\paragraph{What is being diagonalised.}
Four electrons move around a fixed point nucleus of charge $Z$. Atomic units are used, with energies in hartree and lengths in bohr, and $\alpha$ is the fine-structure constant. Three premises define the model, and the results hold within them.
\begin{enumerate}
\item The $1s$ shell is full and the other two electrons occupy the shell $n=2$. The Hamiltonian is diagonalised among the states of this kind that have even parity and total angular momentum $J=0$, the symmetry of $1s^22s^2$.
\item The one-electron energies are the Dirac eigenvalues in the bare nuclear field, expanded in $\alpha Z$ and kept through order $\alpha^2Z^4$.
\item The electrons interact through $1/r_{12}$, whose matrix elements are taken with nonrelativistic hydrogenic orbitals of charge $Z$. Relativistic changes of these elements, the Breit interaction and radiative terms are not part of the model.
\end{enumerate}
The correlation energy $E_c$ is defined as the lowest eigenvalue minus the energy expectation value $E_{\rm ref}$ of the single determinant $1s^22s^2$. The quantity sought is $E_c/Z$.

\paragraph{Which degeneracy relativity lifts.}
To the order of premise 2 the Dirac energy, less the rest energy, is
\begin{equation}
\varepsilon_{nj}=-\frac{Z^2}{2n^2}-\frac{\alpha^2Z^4}{2n^4}\left(\frac{n}{j+1/2}-\frac34\right).
\end{equation}
It depends on $n$ and $j$ but not on $l$. For $n=2$ the second term is $-5\alpha^2Z^4/128$ when $j=1/2$ and $-\alpha^2Z^4/128$ when $j=3/2$. Hence $2s$ and $2p_{1/2}$ move down together and stay degenerate, while $2p_{3/2}$ lies above both by
\begin{equation}
\delta=\frac{\alpha^2Z^4}{32}
\end{equation}
per electron. A shift common to all $n=2$ orbitals enters $E_{\rm ref}$ and the lowest eigenvalue alike, and cancels in $E_c$.

\paragraph{Why there are three states.}
The closed core has even parity and no angular momentum, so the valence pair must itself be even and have $J=0$. Parity excludes $2s2p$. Two angular momenta must be equal to add to zero, which excludes $2p_{1/2}2p_{3/2}$. Two electrons of the same half-integer $j$ have one state with $J=0$, and it is antisymmetric. With the core left unwritten, the basis is
\begin{equation}
|0\rangle=|2s^2\rangle,\quad |1\rangle=|2p_{1/2}^2\rangle,\quad |2\rangle=|2p_{3/2}^2\rangle .
\end{equation}
The one-electron energy is diagonal in this basis, with values $0$, $0$ and $2\delta$ relative to $|0\rangle$. In $LS$ coupling $J=0$ requires $L=S$, and the two $2p^2$ states are ${}^1S$ and ${}^3P$. The Coulomb interaction conserves $L$ and $S$, so it is evaluated in these states first and transformed afterwards.

\paragraph{Why each Coulomb element is proportional to $Z$.}
Write an orbital as $u(r)Y_{lm}/r$ times a spin function. For $Z=1$,
\begin{equation}
u_{1s}=2re^{-r},\quad u_{2s}=\frac{r(2-r)e^{-r/2}}{\sqrt8},\quad u_{2p}=\frac{r^2e^{-r/2}}{\sqrt{24}},
\end{equation}
and for general $Z$ the radial function is $\sqrt Z\,u(Zr)$. Let $\mu$ be the cosine of the angle between two position vectors, $r_<$ and $r_>$ the smaller and larger radius, and $P_k$ the Legendre polynomials. The multipole expansion $1/r_{12}=\sum_k P_k(\mu)\,r_<^k/r_>^{k+1}$ separates each element into angular factors and radial integrals
\begin{equation}
R^k[\rho,\sigma]=\int_0^\infty\!\!\int_0^\infty\rho(r_1)\,\sigma(r_2)\,\frac{r_<^k}{r_>^{k+1}}\,dr_1\,dr_2 .
\end{equation}
The direct and exchange Slater integrals are $F^k(a,b)=R^k[u_a^2,u_b^2]$ and $G^k(a,b)=R^k[u_au_b,u_au_b]$. The kernel is an inverse length, so the substitution $r\to r/Z$ takes out one factor $Z$. Without fine structure, the gap between $2s^2$ and $2p^2$ and their coupling are therefore both proportional to $Z$, and the mixing is independent of $Z$. This is the meaning of near-degeneracy here.

\paragraph{How the radial integrals are done.}
Splitting the domain along $r_1=r_2$ and integrating over the larger radius first gives
\begin{equation}
R^k[\rho,\sigma]=\int_0^\infty r^k(\rho W_\sigma+\sigma W_\rho)\,dr,\quad W_\rho(r)=\int_r^\infty\frac{\rho(t)}{t^{k+1}}\,dt .
\end{equation}
At $Z=1$ each inner integrand is a polynomial times an exponential, and integration by parts yields
\begin{equation}
\begin{array}{lcl}
\rho & k & W_\rho\\ \hline
u_{1s}^2 & 0 & (2r+1)e^{-2r}\\
u_{2s}^2 & 0 & (r^3-r^2+2r+2)e^{-r}/8\\
u_{2p}^2 & 0 & (r^3+3r^2+6r+6)e^{-r}/24\\
u_{2p}^2 & 2 & (r+1)e^{-r}/24\\
u_{1s}u_{2s} & 0 & \sqrt2\,(4+6r-9r^2)e^{-3r/2}/27\\
u_{1s}u_{2p} & 1 & 2(3r+2)e^{-3r/2}/(9\sqrt6)\\
u_{2s}u_{2p} & 1 & -r^2e^{-r}/(8\sqrt3)
\end{array}
\end{equation}
The outer integrals follow from $\int_0^\infty r^me^{-br}dr=m!/b^{m+1}$. The two that appear off the diagonal of the Hamiltonian are abbreviated $G^1=G^1(2s,2p)=Zg$ and $F^2=F^2(2p,2p)=Zf$, with
\begin{equation}
\begin{aligned}
g&=\frac1{96}\int_0^\infty r^6(r-2)e^{-2r}dr=\frac1{96}\left(\frac{7!}{2^8}-\frac{6!}{2^6}\right)=\frac{45}{512},\\
f&=\frac1{288}\int_0^\infty r^6(r+1)e^{-2r}dr=\frac1{288}\left(\frac{7!}{2^8}+\frac{6!}{2^7}\right)=\frac{45}{512}.
\end{aligned}
\end{equation}
They are equal in value but enter at different places, so both symbols are kept. The same rule gives the other six:
\begin{equation}
\begin{aligned}
F^0(1s,2s)&=\tfrac{17}{81}Z, & G^0(1s,2s)&=\tfrac{16}{729}Z,\\
F^0(1s,2p)&=\tfrac{59}{243}Z, & G^1(1s,2p)&=\tfrac{112}{2187}Z,\\
F^0(2s,2s)&=\tfrac{77}{512}Z, & F^0(2p,2p)&=\tfrac{93}{512}Z.
\end{aligned}
\end{equation}

\paragraph{Why the core cannot be dropped.}
The energy of the core itself is common to all three states, but its interaction with the valence pair is not. A valence electron has a direct interaction with both $1s$ electrons and an exchange interaction with the one of parallel spin. The spherical core density selects $k=0$ in the direct term. In the exchange term the addition theorem of spherical harmonics selects $k=l$, with the factor $1/(2l+1)$. The energies per valence electron are thus
\begin{equation}
U_s=2F^0(1s,2s)-G^0(1s,2s),\quad U_p=2F^0(1s,2p)-\tfrac13G^1(1s,2p).
\end{equation}
They do not depend on the orientation of orbit or spin, so $U_p$ serves for both values of $j$. The core raises both $2p^2$ states by $2(U_p-U_s)$ relative to $2s^2$ and adds nothing off the diagonal.

\paragraph{Where the angular factors come from.}
For a function of $\mu$, the average over both electron directions is $\frac12\int_{-1}^1d\mu$. The normalised angular function of $2s^2$ is $1/4\pi$. That of $2p^2\,{}^1S$ is the scalar product of the two unit vectors, normalised to $\sqrt3\,\mu/4\pi$; the positive sign is our phase convention. Both multiply the same spin singlet. In the coupling element each electron carries the radial product $u_{2s}u_{2p}$, which is why an exchange integral appears. Since $\mu=P_1(\mu)$, orthogonality selects $k=1$:
\begin{equation}
\langle0|r_{12}^{-1}|{}^1S\rangle=\frac{G^1}{2}\int_{-1}^1\sqrt3\,\mu^2\,d\mu=\frac{G^1}{\sqrt3}.
\end{equation}
The element between $|0\rangle$ and ${}^3P$ vanishes by spin orthogonality.

The angular density of ${}^1S$ is $3\mu^2=1+2P_2$. The orbital functions of ${}^3P$ are the components of the vector product of the two unit vectors. By rotational invariance they have equal energies, so their mean density $\frac32(1-\mu^2)=1-P_2$ may be used. The average of $P_2^2$ is $1/5$, and therefore
\begin{equation}
\begin{aligned}
\langle{}^1S|r_{12}^{-1}|{}^1S\rangle&=F^0(2p,2p)+\tfrac25F^2,\\
\langle{}^3P|r_{12}^{-1}|{}^3P\rangle&=F^0(2p,2p)-\tfrac15F^2.
\end{aligned}
\end{equation}

\paragraph{Where one third and two thirds come from.}
Consider $\Lambda=\mathbf l_1\cdot\mathbf s_1+\mathbf l_2\cdot\mathbf s_2$. For a $p$ electron, $\mathbf l\cdot\mathbf s=[j(j+1)-11/4]/2$ equals $-1$ for $j=1/2$ and $1/2$ for $j=3/2$. Thus $|1\rangle$ and $|2\rangle$ are eigenstates of $\Lambda$ with eigenvalues $-2$ and $1$. In a spin singlet each electron's spin has zero expectation value, so $\langle\Lambda\rangle=0$ in ${}^1S$. If $a$ is the weight of $|1\rangle$ in ${}^1S$, this says $-2a+(1-a)=0$, or $a=1/3$. Choose the phases of $|1\rangle$ and $|2\rangle$ to make both overlaps with ${}^1S$ positive. Orthogonality then fixes ${}^3P$ up to a phase:
\begin{equation}
|{}^1S\rangle=\frac{|1\rangle+\sqrt2\,|2\rangle}{\sqrt3},\quad |{}^3P\rangle=\frac{\sqrt2\,|1\rangle-|2\rangle}{\sqrt3}.
\end{equation}
Each $jj$ state couples to $2s^2$ through its ${}^1S$ component, so
\begin{equation}\label{eq:coupling}
\langle0|r_{12}^{-1}|1\rangle=\frac{G^1}{3},\quad \langle0|r_{12}^{-1}|2\rangle=\frac{\sqrt2\,G^1}{3},\quad G^1=\frac{45Z}{512}.
\end{equation}
The squares add up to $(G^1)^2/3$, and two thirds of that sum belongs to $2p_{3/2}^2$.

\paragraph{The two $2p^2$ states also couple to each other.}
The same transformation acts on the $F^2$ terms. The coefficient of $F^2$ is $\frac13\cdot\frac25-\frac23\cdot\frac15=0$ in state $|1\rangle$, it is $\frac23\cdot\frac25-\frac13\cdot\frac15=\frac15$ in state $|2\rangle$, and it is $\frac{\sqrt2}{3}(\frac25+\frac15)=\frac{\sqrt2}{5}$ between them. Collecting all terms, the Hamiltonian is $E_{\rm ref}+ZM$ with
\begin{equation}\label{eq:matrix}
M=\begin{pmatrix}0&g/3&\sqrt2g/3\\ g/3&d&\sqrt2f/5\\ \sqrt2g/3&\sqrt2f/5&d+f/5+x\end{pmatrix},\quad x=\frac{2\delta}{Z}=\frac{\alpha^2Z^3}{16},
\end{equation}
where the gap between $|0\rangle$ and $|1\rangle$, divided by $Z$, is
\begin{equation}
d=\frac{2(U_p-U_s)+F^0(2p,2p)-F^0(2s,2s)}{Z}=0.17269.
\end{equation}
The factor 2 in $x$ counts the two electrons promoted to $2p_{3/2}$. If $\lambda(x)$ is the lowest eigenvalue of $M$, then $E_c=Z\lambda(x)$, and relativity enters through the single number $x$. At $x=0$ the lower $2\times2$ block has the eigenvalues $\Delta=d+2f/5=0.20785$ for ${}^1S$ and $d-f/5=0.15511$ for ${}^3P$.

\paragraph{The secular equation without expanding a determinant.}
Because $x$ occurs in one diagonal entry, $\det(M-\lambda)$ is linear in $x$. Its value at $x=0$ can be taken in the $LS$ basis, where ${}^3P$ separates from a $2\times2$ block. The coefficient of $x$ is the minor formed by $|0\rangle$ and $|1\rangle$. The eigenvalues therefore solve
\begin{equation}\label{eq:secular}
(d-f/5-\lambda)\,Q_0(\lambda)+x\,Q_\infty(\lambda)=0,
\end{equation}
with
\begin{equation}
Q_0=\lambda^2-\Delta\lambda-\frac{g^2}{3},\quad Q_\infty=\lambda^2-d\lambda-\frac{g^2}{9}.
\end{equation}
The lower block of $M$ is positive definite at $x=0$ and stays so for $x>0$. By Cauchy's interlacing theorem the two upper eigenvalues of $M$ are then positive. The determinant of $M$ is the left side of \eqref{eq:secular} at $\lambda=0$, which is negative. So $\lambda(x)$ is the one negative root, and it is nondegenerate. At $x=0$ it is the negative root of $Q_0$:
\begin{equation}
\lambda_0=\frac\Delta2-\sqrt{\frac{\Delta^2}{4}+\frac{g^2}{3}}=-0.011727.
\end{equation}

\paragraph{Why the change has one direction.}
Let $(c_0,c_1,c_2)$ be the real normalised eigenvector belonging to $\lambda(x)$. Solving the last two rows of the eigenvalue equation for $c_1$ and $c_2$ gives
\begin{equation}
c_1=-\frac g3\,\frac{\eta+x}{D}\,c_0,\quad c_2=-\frac{\sqrt2g}{3}\,\frac{\eta}{D}\,c_0,
\end{equation}
where $\eta=d-f/5-\lambda$ and $D=(\Delta-\lambda)\eta+x(d-\lambda)$. Both $\eta$ and $D$ are positive because $\lambda<0$. The amplitude $c_0$ cannot vanish, since the whole vector would vanish with it, and so $c_2\neq0$ at any finite $x$. The Hellmann--Feynman theorem, applied to \eqref{eq:matrix}, and the ratio of the two amplitudes give
\begin{equation}\label{eq:slope}
\frac{d\lambda}{dx}=c_2^2>0,\quad \frac{c_2^2}{c_1^2}=2\left(\frac{\eta}{\eta+x}\right)^2 .
\end{equation}
Thus $\lambda$ rises strictly with $x$. Being bounded above by zero, it has a limit, and the weight ratio goes from 2 to zero. Dividing \eqref{eq:secular} by $x$ shows that $Q_\infty(\lambda)\to0$ as $x\to\infty$. The limit is therefore the negative root of $Q_\infty$:
\begin{equation}
\lambda_\infty=\frac d2-\sqrt{\frac{d^2}{4}+\frac{g^2}{9}}=-0.004835.
\end{equation}

\paragraph{What is quenched, and what is left.}
The couplings \eqref{eq:coupling} do not depend on $x$. The splitting acts by moving $2p_{3/2}^2$ away in energy until its amplitude vanishes. The squared coupling that remains effective falls from $g^2/3$ in $Q_0$ to $g^2/9$ in $Q_\infty$: two thirds of it is quenched. The last third survives because $2p_{1/2}$ stays degenerate with $2s$. The result is
\begin{equation}
E_c=Z\,\lambda\!\left(\frac{\alpha^2Z^3}{16}\right),\quad \lambda_0\le\lambda(x)<\lambda_\infty<0,
\end{equation}
with the magnitude of the coefficient of $Z$ falling monotonically from $|\lambda_0|$ towards $|\lambda_\infty|$.

The energy does not fall by the same factor as the squared coupling. The two quadratic equations can be written $\lambda_0=-g^2/[3(\Delta-\lambda_0)]$ and $\lambda_\infty=-g^2/[9(d-\lambda_\infty)]$, whence
\begin{equation}
\frac{\lambda_\infty}{\lambda_0}=\frac13\,\frac{\Delta-\lambda_0}{d-\lambda_\infty}=0.412.
\end{equation}
This exceeds one third because the numerator of the last fraction exceeds its denominator by $2f/5+(\lambda_\infty-\lambda_0)$, a sum of two positive terms. The first of them is the quadrupole repulsion that ${}^1S$ has and $2p_{1/2}^2$ lacks: the surviving partner of $2s^2$ lies closer to it than the original one.

\paragraph{Where half of the change is reached.}
Equation \eqref{eq:secular} can be read backwards, as an explicit formula for the $x$ that produces a given $\lambda$. Half of the total change is reached at $\lambda_h=(\lambda_0+\lambda_\infty)/2$, that is, at
\begin{equation}
x_h=-\frac{(d-f/5-\lambda_h)\,Q_0(\lambda_h)}{Q_\infty(\lambda_h)}=0.200.
\end{equation}
There the pair splitting $2\delta$ is 0.964 times the nonrelativistic gap $Z\Delta$. With the physical value of $\alpha$, the model reaches this point at $Z=(16x_h/\alpha^2)^{1/3}=39.2$.

Over what range of the splitting does the quenching take place? The figure shows $E_c/Z=\lambda(x)$, the lowest eigenvalue of $M$ at fixed $g$, $f$ and $d$, against $x$ on a logarithmic axis. The curve rises monotonically from the plateau $\lambda_0=-0.011727$ towards $\lambda_\infty=-0.004835$, and most of the change occurs within one decade on either side of $x_h=0.200$, where the pair splitting is comparable to the nonrelativistic gap.

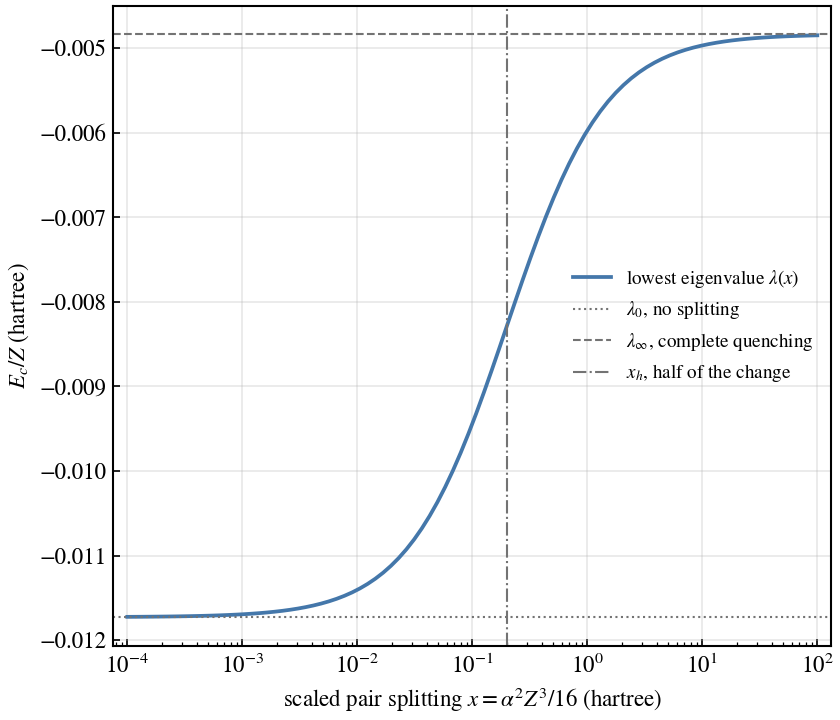

\paragraph{How the quenching begins.}
At $x=0$ the ground state is a mixture of $2s^2$ and ${}^1S$. The first row of the eigenvalue equation gives their amplitude ratio as $c_S/c_0=\sqrt3\,\lambda_0/g$, so the weight of $2p^2$ is $w=\lambda_0^2/(\lambda_0^2+g^2/3)$. Two thirds of this weight lies in $|2\rangle$. By \eqref{eq:slope} the initial slope of $\lambda$ is $2w/3$, and to first order in $x$
\begin{equation}\label{eq:onset}
E_c-Z\lambda_0=\frac23\,wZx=\frac{w\,\alpha^2Z^4}{24}.
\end{equation}
This is the splitting $\delta$ multiplied by $4w/3$, the mean number of electrons in $2p_{3/2}$.

\paragraph{In what sense the term is linear in $Z$.}
The product $Z\lambda(x)$ is linear in $Z$ at fixed $x$, with $\alpha$ treated as a parameter. When $Z$ grows in this way, $(\alpha Z)^2=16x/Z$ tends to zero, so a large $x$ is compatible with the expansion in premise 2. The pair splitting $2\delta=Zx$ is then of the same order as the Coulomb elements, which is why the two are diagonalised together. The next order of the Dirac energy, $\alpha^4Z^6=(16x)^2$, contains no further power of $Z$. Neither does a change of a Coulomb element by the relative amount $(\alpha Z)^2$, which is of order $\alpha^2Z^3=16x$. These two orders therefore do not enter the coefficient of $Z$ at fixed $x$.

\paragraph{The numbers for C$^{2+}$.}
Set $Z=6$ and convert the energies of the model to electronvolts. The exchange integral is $G^1=14.3$ eV, so $2s^2$ couples to $2p_{1/2}^2$ by 4.78 eV and to $2p_{3/2}^2$ by 6.76 eV. The nonrelativistic gap is $Z\Delta=33.9$ eV, and the splitting per electron is $\delta=58.7$ meV. This gives $x=0.000719$, less than a hundredth of $x_h$.

Without the splitting, the correlation energy is $Z\lambda_0=-1.9146$ eV and $2p^2$ has a weight of 5.07\%. With the splitting, the negative root of \eqref{eq:secular} gives $E_c=-1.9107$ eV. The rise is 3.95 meV, for which the first-order formula \eqref{eq:onset} gives 3.97 meV. The weight ratio of $2p_{3/2}^2$ to $2p_{1/2}^2$ drops from 2 to 1.983.

The magnitude of $E_c$ thus falls by 0.206\%, which is 1.08 times $(\alpha Z)^2$. Premise 3 omits changes of that relative order in the Coulomb elements, so this figure is the contribution of the splitting alone to the relativistic change. Complete quenching would leave $Z\lambda_\infty=-0.789$ eV. In the model, C$^{2+}$ has covered 0.351\% of the way from the nonrelativistic value to that limit.